# Four equations for a coagulating titania aerosol

Titania particles enter a cooling section as single primary particles and stay there for 10 s. Collisions join them into clusters. How many singles, pairs and triples leave? Four rate equations answer this, and their solution shows the pattern for every cluster size. At each **Predict** prompt, write down your answer before you read on.

## 1. Premises and conventions

A cluster of size $k$ contains $k$ primary particles, whatever its shape. Follow one well-mixed parcel of gas through the section, with these premises:

- At $t=0$ all particles are singles, with number concentration $N_0$.
- Every collision joins two clusters permanently.
- No particles are created, broken up or lost to the walls.
- The collision coefficient $K$ is the same for all pairs of sizes and constant in time.
- The particle numbers are large enough for deterministic rate equations.

Cooling can shrink the parcel, so a convention is needed for concentrations. Let $n_k$ be the number of clusters of size $k$ in the parcel divided by the parcel's *inlet* volume $V_0$. Shrinkage alone then leaves $n_k$ unchanged. If the collision coefficient referred to the current volume $V$ is $K'$, the coefficient in the equations for $n_k$ is $K=K'V_0/V$. This $K$ is the one taken as constant.

Collisions between different sizes $i$ and $j$ occur at the rate $Kn_in_j$ per inlet volume. Collisions within one size occur at the rate $Kn_i^2/2$, because each pair is counted once. The total concentration is $N=\sum_k n_k$.

The model uses an assumed $N_0$ of 4 × 10¹⁴ m⁻³ and an assumed $K$ of 10⁻¹⁵ m³/s. The numerical results below belong to this model.

## 2. Build the smallest model

**Predict:** What is the total collision rate, and by how much does one collision change the number of particles?

Adding the rates of all distinct pairs gives $KN^2/2$. Each collision turns two particles into one, so the number falls by one:

$$\frac{dN}{dt}=-\frac{K}{2}N^2 .$$

Now consider the singles. A collision with another size removes one single, and a collision between two singles removes two. The loss rate is therefore

$$K n_1\sum_{j\ne1}n_j+2\cdot\frac{K n_1^2}{2}=K n_1N .$$

The same count gives the loss rate $Kn_kN$ for every size.

**Predict:** Which collisions create a pair, and which create a triple?

A pair comes from two singles, at the rate $Kn_1^2/2$. A triple comes from a single and a pair, at the rate $Kn_1n_2$. Hence

$$\begin{aligned}
\frac{dn_1}{dt}&=-KNn_1,\\
\frac{dn_2}{dt}&=\frac K2n_1^2-KNn_2,\\
\frac{dn_3}{dt}&=Kn_1n_2-KNn_3 .
\end{aligned}$$

Together with the equation for $N$, these are four equations for four unknowns. Larger clusters enter them through $N$, whose own equation is closed. Nothing has been truncated, although clusters of size 4 and above are present.

Three sizes are the fewest that let us compare two successive ratios, $n_2/n_1$ and $n_3/n_2$. That comparison tests whether the distribution begins as a geometric sequence.

## 3. Solve from the top down

Measure time by the dimensionless variable

$$s=\frac{KN_0t}{2},$$

and write $\nu=N/N_0$ and $x_k=n_k/N_0$. Since $d/dt=(KN_0/2)\,d/ds$, the equations become

$$\nu'=-\nu^2,\qquad x_1'=-2\nu x_1,$$

$$x_2'=x_1^2-2\nu x_2,\qquad x_3'=2x_1x_2-2\nu x_3,$$

where a prime denotes $d/ds$. The initial values are $\nu=x_1=1$ and $x_2=x_3=0$.

**Total number.** Dividing the first equation by $-\nu^2$ gives $(1/\nu)'=1$. With $\nu(0)=1$,

$$\nu=\frac1{1+s}.$$

**Predict:** The singles have twice the relative loss rate of the total. What power of $1+s$ will appear?

**Singles.** Here $x_1'/x_1=-2/(1+s)$, so

$$x_1=\frac1{(1+s)^2}.$$

**Pairs.** Multiply the equation for $x_2$ by $(1+s)^2$. The loss term is absorbed into a derivative:

$$\frac{d}{ds}\left[(1+s)^2x_2\right]=(1+s)^2x_1^2=\frac1{(1+s)^2}.$$

Integration from zero gives

$$(1+s)^2x_2=1-\frac1{1+s}=\frac{s}{1+s},
\qquad x_2=\frac{s}{(1+s)^3}.$$

**Predict:** If the sequence is geometric, what must $x_3$ be?

**Triples.** The ratio $x_2/x_1$ is $s/(1+s)$, so the guess is $x_3=s^2/(1+s)^4$. The rate equation decides:

$$\frac{d}{ds}\left[(1+s)^2x_3\right]
=2(1+s)^2x_1x_2=\frac{2s}{(1+s)^3}
=\frac{d}{ds}\left(\frac{s}{1+s}\right)^2 .$$

Both brackets vanish at $s=0$, which confirms

$$x_3=\frac{s^2}{(1+s)^4}.$$

The two successive ratios are equal:

$$\frac{n_2}{n_1}=\frac{n_3}{n_2}=q,\qquad q=\frac{s}{1+s}.$$

## 4. Extend the pattern to every size

For general $k$, a cluster forms from sizes $i$ and $k-i$. Summing over $i$ from 1 to $k-1$ counts each unlike pair twice, so a factor $1/2$ is required. For an equal pair the same factor gives the rate set in Section 1. Thus

$$\frac{dn_k}{dt}=\frac K2\sum_{i=1}^{k-1}n_in_{k-i}-KNn_k .$$

Define $y_k=(1+s)^2x_k$ and use $q$ as the clock. Because $dq/ds=1/(1+s)^2$, the same multiplication as before gives

$$\frac{dy_k}{dq}=\sum_{i=1}^{k-1}y_iy_{k-i}.$$

The initial values are $y_1=1$ and $y_k=0$ for $k\ge2$.

**Predict:** The small model gave $y_1=1$, $y_2=q$ and $y_3=q^2$. What does the sum become if $y_i=q^{i-1}$ for all $i<k$?

Each of its $k-1$ terms equals $q^{i-1}q^{k-i-1}=q^{k-2}$. Hence

$$\frac{dy_k}{dq}=(k-1)q^{k-2},\qquad y_k=q^{k-1}.$$

By induction this holds for every $k$. Returning to concentrations,

$$\boxed{n_k=N_0\frac{s^{k-1}}{(1+s)^{k+1}},\qquad
N=\frac{N_0}{1+s},\qquad s=\frac{KN_0t}{2}.}$$

Two sums check the result. Since $1-q=1/(1+s)$,

$$\sum_{k=1}^{\infty}n_k=N_0(1-q)^2\frac1{1-q}=\frac{N_0}{1+s},$$

$$\sum_{k=1}^{\infty}k\,n_k=N_0(1-q)^2\frac1{(1-q)^2}=N_0 .$$

The first reproduces the total number. The second says that all primary particles are still present.

## 5. Put in the numbers

At the exit, $s$ is 2 and $q$ is 0.667. The total concentration has fallen to 1.33 × 10¹⁴ m⁻³. The mean cluster size is $N_0/N=1+s$, which is 3 primary particles.

The next table compares two routes. The small-model values for singles, pairs and triples come from numerical integration of the equations in Section 3. Its last row is $N-n_1-n_2-n_3$. The general values come from the boxed formula, whose sum from $k=4$ upward is $Nq^3$.

| Cluster size | Small model, m⁻³ | General formula, m⁻³ |
|---|---|---|
| 1 | 4.44 × 10¹³ | 4.44 × 10¹³ |
| 2 | 2.96 × 10¹³ | 2.96 × 10¹³ |
| 3 | 1.98 × 10¹³ | 1.98 × 10¹³ |
| 4 or more | 3.95 × 10¹³ | 3.95 × 10¹³ |

The columns agree. The four-equation model therefore gives the first three concentrations of the full distribution and the combined number of all larger clusters.

**Predict:** Do clusters of size 4 or more hold a larger share of the particle number or of the primary particles?

Their share of the number is $q^3$, or 29.6 %. Their share of the primary particles is

$$1-(1-q)^2(1+2q+3q^2)=4q^3-3q^4,$$

or 59.3 %. The second share is larger because each of these clusters carries at least four primary particles, more than the mean cluster size. In this model they are a minority of the clusters but contain the majority of the titania primary particles.

## 6. Read the history of one size

**Predict:** Is the pair concentration still rising at the exit?

Differentiating the boxed formula gives

$$\frac{d}{ds}\frac{s^{k-1}}{(1+s)^{k+1}}
=\frac{s^{k-2}}{(1+s)^{k+2}}\,\bigl[(k-1)-2s\bigr].$$

For $k\ge2$ the concentration rises until $s=(k-1)/2$ and falls afterwards. The maximum occurs at

$$t_k=\frac{k-1}{KN_0}.$$

Pairs peak after 2.50 s and triples after 5 s. Both times are shorter than the residence time, so both concentrations are falling at the exit.

The concentration $n_k$ of pairs and triples is plotted against the time in the cooling section, with $N_0$ fixed at 4 × 10¹⁴ m⁻³ and $K$ at 10⁻¹⁵ m³/s. The triples peak later and lower than the pairs, and each curve falls after its marked time $t_k$.

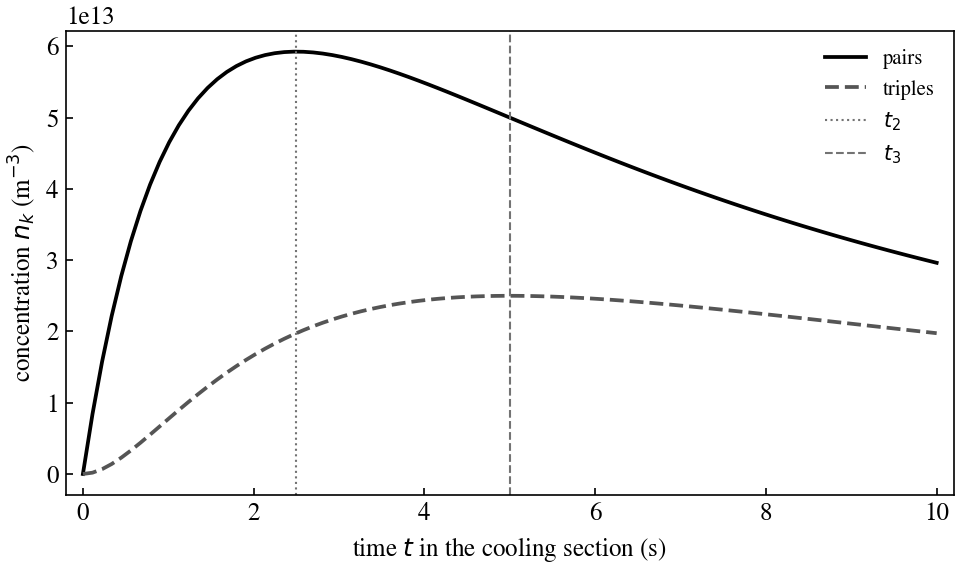

## 7. One last step: let $K$ change during cooling

Keep $K$ independent of cluster size, but let it vary with time. Suppose it falls linearly from an assumed 1.4 × 10⁻¹⁵ m³/s at the inlet to an assumed 6 × 10⁻¹⁶ m³/s at the exit.

**Predict:** Does the exit distribution change?

Define the clock by $ds=K(t)N_0\,dt/2$, or

$$s(t)=\frac{N_0}{2}\int_0^tK(t')\,dt'.$$

Dividing each rate equation by $K(t)N_0^2/2$ restores the equations in $s$, and their solution is unchanged. For the linear fall, the integral over the residence time is the mean of the two end values times that time. It gives $s$ equal to 2, the same value as before. The exit distribution is therefore the same: the history of $K$ enters the final distribution through its time integral.